# Kirchhoff's law: directional form and nonreciprocal generalisation

## Statement

A body at uniform temperature $T$ exchanges radiation of angular frequency $\omega$ with the surrounding vacuum through $N$ channels. Channel $i$ is a direction $\hat{\mathbf n}_i$ pointing away from the body, together with a linear polarisation, s or p. Its outgoing wave travels along $\hat{\mathbf n}_i$. Its incoming wave is the time reverse of the outgoing one and travels along $-\hat{\mathbf n}_i$. The element $S_{ji}$ of the scattering matrix is the power-normalised amplitude scattered from incoming channel $i$ into outgoing channel $j$.

The **absorptivity** $\alpha_i$ is the fraction absorbed of the power incident in channel $i$. The **emissivity** $e_i$ is the power emitted into channel $i$, divided by the power that equilibrium radiation at temperature $T$ carries in that channel. Under premises P1–P5 below, the following results hold at each frequency.

**Columns and rows.** Absorption is fixed by a column of $S$ and emission by a row:

$$\alpha_i=1-\sum_j|S_{ji}|^2,\qquad e_i=1-\sum_j|S_{ij}|^2. \tag{1}$$

**Sum rule.** With or without reciprocity,

$$\sum_i e_i=\sum_i\alpha_i. \tag{2}$$

**Nonreciprocal generalisation.** Let $\mathbf B$ denote the static magnetic bias, including any magnetisation. Emission in one bias equals absorption in the reversed bias:

$$S(-\mathbf B)=S(\mathbf B)^{\mathsf T},\qquad e_i(\mathbf B)=\alpha_i(-\mathbf B). \tag{3}$$

**Directional Kirchhoff law.** A reciprocal body, meaning one with a symmetric permittivity tensor, has $S=S^{\mathsf T}$. Its emissivity towards $\hat{\mathbf n}$ equals its absorptivity for light of the same polarisation $\sigma$ arriving from $\hat{\mathbf n}$:

$$e(\omega,\hat{\mathbf n},\sigma)=\alpha(\omega,\hat{\mathbf n},\sigma). \tag{4}$$

**Slab.** A homogeneous isotropic slab whose faces each reflect the fraction $R$ and transmit $1-R$ from either side, with single-pass transmittance $t$ and successive passes adding in power, has

$$e=\frac{(1-R)(1-t)}{1-Rt}. \tag{5}$$

## Premises and conventions

**P1. Medium.** The body is at rest, linear, passive and independent of time. It has a local relative permittivity tensor $\varepsilon(\mathbf r,\omega)$ and the permeability $\mu_0$. Fields vary as $e^{-i\omega t}$. The symbols $\mathsf T$, $*$ and $\dagger$ denote the transpose, the complex conjugate and the Hermitian conjugate.

**P2. Channels.** The body is a flat or periodically patterned layer. Periodic boundary conditions are imposed on a large area $A_0$ containing a whole number of periods, which makes $N$ finite. The channels comprise all propagating plane waves on both sides, and none is at grazing incidence. The incoming and outgoing amplitudes form column vectors $a$ and $b$, with $|a_i|^2$ and $|b_i|^2$ the powers carried.

**P3. Sources.** The outgoing field is

$$b=Sa+s, \tag{6}$$

where $s$ is the field of the thermal sources in the body. It has zero mean and is uncorrelated with $a$. Its statistics are set by the body and its temperature, independently of the incident radiation. For fluctuating fields, $\langle aa^\dagger\rangle$ denotes the matrix of power per unit angular frequency, with the zero-point part omitted.

**P4. Equilibrium.** When body and surroundings have the same temperature, the propagating waves, both incoming and outgoing, are in the Gibbs state of the free photon gas.

**P5. Microscopic reversibility.** The medium obeys the Onsager–Casimir relation $\varepsilon(-\mathbf B)=\varepsilon(\mathbf B)^{\mathsf T}$, which applies to linear response about equilibrium.

## Proof

### 1. Equilibrium power in one channel

In the Gibbs state a mode holds $n$ photons with probability proportional to $e^{-nx}$, where $x=\hbar\omega/k_BT$. Its partition function is $Z=\sum_{n\ge0}e^{-nx}=(1-e^{-x})^{-1}$, and its mean energy is

$$\Theta(\omega,T)=-\hbar\omega\,\frac{d\ln Z}{dx}=\frac{\hbar\omega}{e^{x}-1}.$$

Fix the polarisation and the tangential wave vector $\mathbf K$, and take a length $\ell$ of vacuum along the surface normal $z$. An interval $dk_z$ contains $\ell\,dk_z/2\pi$ modes travelling one way. Each transports the power $\Theta v_z/\ell$, with $v_z=d\omega/dk_z$. The product is $\Theta\,d\omega/2\pi$, the same for every channel.

The Gibbs state factorises over modes, and each mode has zero mean amplitude. Different channels are therefore uncorrelated, and P4 gives

$$\langle aa^\dagger\rangle=\langle bb^\dagger\rangle=\frac{\Theta}{2\pi}\,\mathbb 1. \tag{7}$$

At polar angle $\theta$ the tangential wave number is $K=(\omega/c)\sin\theta$. A solid angle $d\Omega$ thus contains

$$\frac{A_0\,d^2K}{(2\pi)^2}=\frac{\omega^2}{4\pi^2c^2}\,A_0\cos\theta\,d\Omega$$

channels of one polarisation. Multiply by the emitted power $e_i\Theta/2\pi$ per channel and divide by $A_0\cos\theta\,d\Omega$. This gives the emitted radiance per polarisation, per unit angular frequency or per unit wavelength $\lambda=2\pi c/\omega$:

$$L_\omega=e_i\,\frac{\omega^2\Theta}{8\pi^3c^2},\qquad L_\lambda=L_\omega\left|\frac{d\omega}{d\lambda}\right|=e_i\,\frac{hc^2}{\lambda^5}\,\frac{1}{e^{hc/\lambda k_BT}-1}. \tag{8}$$

### 2. Absorptivity

An incident field $a$ brings in the power $a^\dagger a$, and its scattered part carries away $a^\dagger S^\dagger Sa$. By P1 no power changes frequency, and by P2 the channels include every route of escape. The difference is therefore absorbed:

$$P_{\rm abs}=a^\dagger\mathcal A\,a,\qquad \mathcal A=\mathbb 1-S^\dagger S. \tag{9}$$

For unit power in channel $i$ this is $\alpha_i=\mathcal A_{ii}=1-\sum_jS_{ji}^*S_{ji}$, the first half of (1).

### 3. Emissivity

Form the correlation matrix of (6). The cross terms vanish by P3, leaving

$$\langle bb^\dagger\rangle=S\langle aa^\dagger\rangle S^\dagger+\langle ss^\dagger\rangle.$$

Place the body in surroundings at its own temperature and insert (7) on both sides. Then

$$\langle ss^\dagger\rangle=\frac{\Theta}{2\pi}\,\mathcal E,\qquad \mathcal E=\mathbb 1-SS^\dagger. \tag{10}$$

By P3 the statistics of $s$ do not depend on the incident radiation, so (10) remains true in any surroundings as long as the body is held at $T$. Its diagonal gives $e_i=\mathcal E_{ii}=1-\sum_jS_{ij}S_{ij}^*$, the second half of (1). Reciprocity has not been used.

### 4. Sum rule and heat flow

Summing either half of (1) over $i$ gives $N-\sum_{i,j}|S_{ij}|^2$, which proves (2).

The two matrices also share their eigenvalues. Write the singular value decomposition $S=UDV^\dagger$, with $U$ and $V$ unitary and $D$ diagonal, real and non-negative. Then

$$\mathcal A=V(\mathbb 1-D^2)V^\dagger,\qquad \mathcal E=U(\mathbb 1-D^2)U^\dagger.$$

The incoming pattern given by column $k$ of $V$ has absorptivity $1-D_{kk}^2$, and the outgoing pattern given by column $k$ of $U$ has that same emissivity. Passivity requires $P_{\rm abs}\ge0$, hence $D_{kk}\le1$. Every $\alpha_i$ and $e_i$ is a weighted mean of these eigenvalues and lies between 0 and 1.

In black surroundings at temperature $T_0$, the net power leaving the body is emission minus absorption. By (2),

$$\frac{dP}{d\omega}=\frac{1}{2\pi}\sum_i\big[e_i\Theta(\omega,T)-\alpha_i\Theta(\omega,T_0)\big]=\frac{\Theta(\omega,T)-\Theta(\omega,T_0)}{2\pi}\sum_i\alpha_i.$$

Since $\Theta$ increases with temperature, the net heat flows from hot to cold and vanishes at $T=T_0$, even if $e_i\ne\alpha_i$ in individual channels.

### 5. Transposing the medium transposes $S$

Let $(\mathbf E,\mathbf H)$ be a source-free field in the body. Let $(\mathbf E',\mathbf H')$ be one in a partner body of the same shape with permittivity $\varepsilon^{\mathsf T}$ and scattering matrix $S'$. Maxwell's equations read $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$, with $\varepsilon^{\mathsf T}$ for the primed field. Apply the identity $\nabla\cdot(\mathbf F\times\mathbf G)=\mathbf G\cdot\nabla\times\mathbf F-\mathbf F\cdot\nabla\times\mathbf G$. The magnetic terms cancel, and

$$\nabla\cdot(\mathbf E\times\mathbf H'-\mathbf E'\times\mathbf H)=i\omega\varepsilon_0\left(\mathbf E\cdot\varepsilon^{\mathsf T}\mathbf E'-\mathbf E'\cdot\varepsilon\mathbf E\right)=0. \tag{11}$$

Integrate (11) over the volume between two planes that enclose the layer. The side faces cancel by periodicity. Moving the planes far from the layer removes the evanescent waves. With $\boldsymbol\nu$ the unit normal pointing towards the body, the tangential fields on the planes are

$$\mathbf E_t=\sum_i\left(a_i\mathbf u_i+b_i\mathbf u_i^*\right),\qquad \mathbf H_t=\sum_iY_i\,\boldsymbol\nu\times\left(a_i\mathbf u_i-b_i\mathbf u_i^*\right).$$

Here $\mathbf u_i$ is the tangential electric field of incoming wave $i$. The outgoing wave follows from time reversal, $(\mathbf E,\mathbf H)\to(\mathbf E^*,-\mathbf H^*)$, which also fixes its phase. The admittance $Y_i$ is $\varepsilon_0c\cos\theta_i$ for s and $\varepsilon_0c/\cos\theta_i$ for p polarisation. Orthogonality and unit power mean $Y_i\int\mathbf u_i\cdot\mathbf u_j^*\,dA=2\delta_{ij}$.

For tangential vectors, $[\mathbf u\times(\boldsymbol\nu\times\mathbf w)]\cdot\boldsymbol\nu=\mathbf u\cdot\mathbf w$. The terms in $a_ia_j'$ therefore carry the factor $(Y_j-Y_i)\int\mathbf u_i\cdot\mathbf u_j\,dA$. The integral vanishes unless the two waves lie on the same side and have the same polarisation and opposite $\mathbf K$, and in that case $Y_i=Y_j$. These terms drop out, as do those in $b_ib_j'$. The mixed terms give

$$0=\int(\mathbf E\times\mathbf H'-\mathbf E'\times\mathbf H)\cdot\boldsymbol\nu\,dA=4\sum_i\left(a_i'b_i-a_ib_i'\right).$$

Substituting $b=Sa$ and $b'=S'a'$ yields $a'^{\mathsf T}(S-S'^{\mathsf T})a=0$ for arbitrary $a$ and $a'$. Hence $S'=S^{\mathsf T}$.

By P5 the partner is the same body in reversed bias, so $S(-\mathbf B)=S(\mathbf B)^{\mathsf T}$. With (1),

$$e_i(\mathbf B)=1-\sum_j|S_{ij}(\mathbf B)|^2=1-\sum_j|S_{ji}(-\mathbf B)|^2=\alpha_i(-\mathbf B),$$

which proves (3). If $\varepsilon=\varepsilon^{\mathsf T}$, the body is its own partner. Then $S=S^{\mathsf T}$, and (4) follows.

### 6. The slab

Take a homogeneous isotropic slab of thickness $d$ and power absorption coefficient $\kappa$. For the chosen direction and polarisation, let each face reflect the fraction $R$ and transmit $1-R$ from either side, and let successive passes add in power. A ray at internal angle $\theta'$ survives one pass with probability $t=\exp(-\kappa d/\cos\theta')$, which is $e^{-\kappa d}$ at normal incidence.

The fraction $1-R$ of the incident power enters. Each pass absorbs the fraction $1-t$ of the power that begins it and hands on the fraction $Rt$ to the next pass. Thus

$$\alpha=(1-R)(1-t)\sum_{m=0}^\infty(Rt)^m=\frac{(1-R)(1-t)}{1-Rt}.$$

The slab is reciprocal, so (4) turns this into (5). The emissivity tends to $1-R$ as $t\to0$ and to zero as $t\to1$.

### 7. The opaque specular surface

Suppose that a surface transmits nothing, preserves polarisation and has no propagating diffraction order besides the specular one. Measure $\theta$ with sign in the plane of incidence. Light arriving from $+\theta$ leaves towards $-\theta$ with amplitude $r_+$, and light arriving from $-\theta$ leaves towards $+\theta$ with amplitude $r_-$. In the channel order $(+\theta,-\theta)$, this pair forms the block

$$S=\begin{pmatrix}0&r_-\\ r_+&0\end{pmatrix}.$$

Equation (1) gives

$$\alpha(\pm\theta)=1-|r_\pm|^2,\qquad e(\pm\theta)=1-|r_\mp|^2=\alpha(\mp\theta). \tag{12}$$

Emissivity and absorptivity in the same direction differ by $e(+\theta)-\alpha(+\theta)=|r_+|^2-|r_-|^2$. Reciprocity forces $r_+=r_-$, so a reciprocal surface of this kind emits equally towards $+\theta$ and $-\theta$, even if its profile is asymmetric.

## Numerical illustration: a model SiC grating

Consider an opaque grating with grooves along $y$, viewed in the $xz$ plane in p polarisation. Its optical parameters are all assumed, so the results are the model's and not those of real SiC. The model is symmetric under $y\to-y$. A bias along $y$ preserves this symmetry, so s and p waves do not mix.

The unbiased grating has a surface-wave resonance at an assumed wavelength $\lambda_0$ of 11 µm, or $\hbar\omega_0$ = 0.113 eV. This lies below the band gap of 4H-SiC, 3.26 eV (compiled value, Deguchi 2016), and the model contains no interband absorption.

Assume a period $\Lambda$ of 6 µm and a surface wave number $n_s\omega_0/c$ with $n_s$ = 1.15. For light arriving from $\theta$, diffraction order $m$ has the tangential wave number $(\omega/c)(m\lambda/\Lambda-\sin\theta)$. The first order matches the surface wave when

$$\sin\theta_0=\frac{\lambda_0}{\Lambda}-n_s,$$

which gives $\theta_0$ = 43.1°. Light from $-\theta_0$ excites the counter-propagating surface wave.

Model each surface wave by an amplitude $\psi$, with stored energy $|\psi|^2$ and resonance frequency $\omega_\pm$. It is driven by the wave $a$ from $\pm\theta_0$ and feeds the specular wave $b$:

$$\dot\psi=-(i\omega_\pm+\gamma_r+\gamma_a)\psi+\sqrt{2\gamma_r}\,a,\qquad b=-a+\sqrt{2\gamma_r}\,\psi.$$

These equations imply $d|\psi|^2/dt=|a|^2-|b|^2-2\gamma_a|\psi|^2$, so $\gamma_a$ describes absorption and $\gamma_r$ radiative decay. In the steady state at frequency $\omega$,

$$r_\pm=-1+\frac{2\gamma_r}{\gamma_r+\gamma_a-i(\omega-\omega_\pm)},\qquad \alpha(\pm\theta_0)=\frac{4\gamma_r\gamma_a}{(\omega-\omega_\pm)^2+(\gamma_r+\gamma_a)^2}. \tag{13}$$

Assume $\hbar\gamma_r$ = 0.2 meV and $\hbar\gamma_a$ = 0.3 meV, independent of bias. Without bias $\omega_\pm=\omega_0$. Let the bias $+\mathbf B$ split the resonances to $\omega_\pm=\omega_0\pm\delta$, with an assumed $\hbar\delta$ = 0.5 meV. By (3), reversing the bias exchanges the two frequencies.

Evaluate at $\omega=\omega_0+\delta$, a wavelength of 10.95 µm. For incidence from $+\theta_0$, the orders $m=1$ and $m=-1$ have tangential wave numbers of 1.14 and −2.51 in units of $\omega/c$. Both exceed 1 in magnitude, so these and all higher orders are evanescent, and likewise for $-\theta_0$. Equation (12) therefore applies, and with (13) it gives:

| Bias | $\alpha(+\theta_0)$ | $e(+\theta_0)$ | $\alpha(-\theta_0)$ | $e(-\theta_0)$ |
|---|---|---|---|---|
| zero | 0.480 | 0.480 | 0.480 | 0.480 |
| $+\mathbf B$ | 0.960 | 0.192 | 0.192 | 0.960 |
| $-\mathbf B$ | 0.192 | 0.960 | 0.960 | 0.192 |

The first row obeys the directional law (4). In the biased rows, emissivity and absorptivity differ in each direction, but each sums to 1.152 over the two channels, as (2) requires. The emissivities of either biased row equal the absorptivities of the other, as (3) requires.

The absorptivity and emissivity in the direction $+\theta_0$, from (12) and (13), are plotted against the detuning $\hbar(\omega-\omega_0)$ for $\hbar\gamma_r$ = 0.2 meV, $\hbar\gamma_a$ = 0.3 meV and $\hbar\delta$ = 0.5 meV. Without bias they coincide in a single line of height 0.960 at $\omega_0$, whereas the bias $+\mathbf B$ moves the absorption line to $\omega_0+\delta$ and the emission line to $\omega_0-\delta$ without changing their shape. Reversing either the bias or the sign of the angle exchanges the two shifted curves.

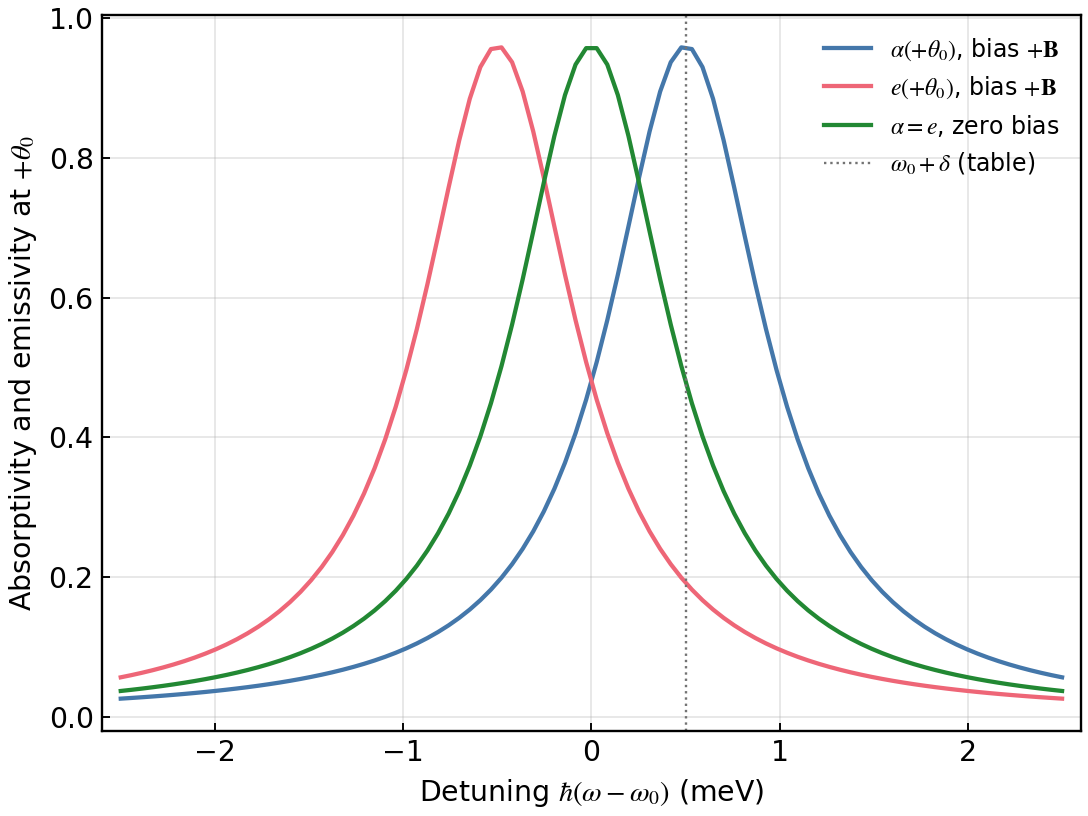

At $T$ = 600 K, equation (8) gives a black-body radiance of 47.7 W m⁻² sr⁻¹ µm⁻¹ in one polarisation at this wavelength. In the bias $+\mathbf B$ the model grating emits 9.15 W m⁻² sr⁻¹ µm⁻¹ towards $+\theta_0$ and 45.8 W m⁻² sr⁻¹ µm⁻¹ towards $-\theta_0$. In black surroundings at the same temperature, absorption exceeds emission by 36.6 W m⁻² sr⁻¹ µm⁻¹ in the direction $+\theta_0$. Emission exceeds absorption by the same amount in the direction $-\theta_0$, and the net heat exchange is zero.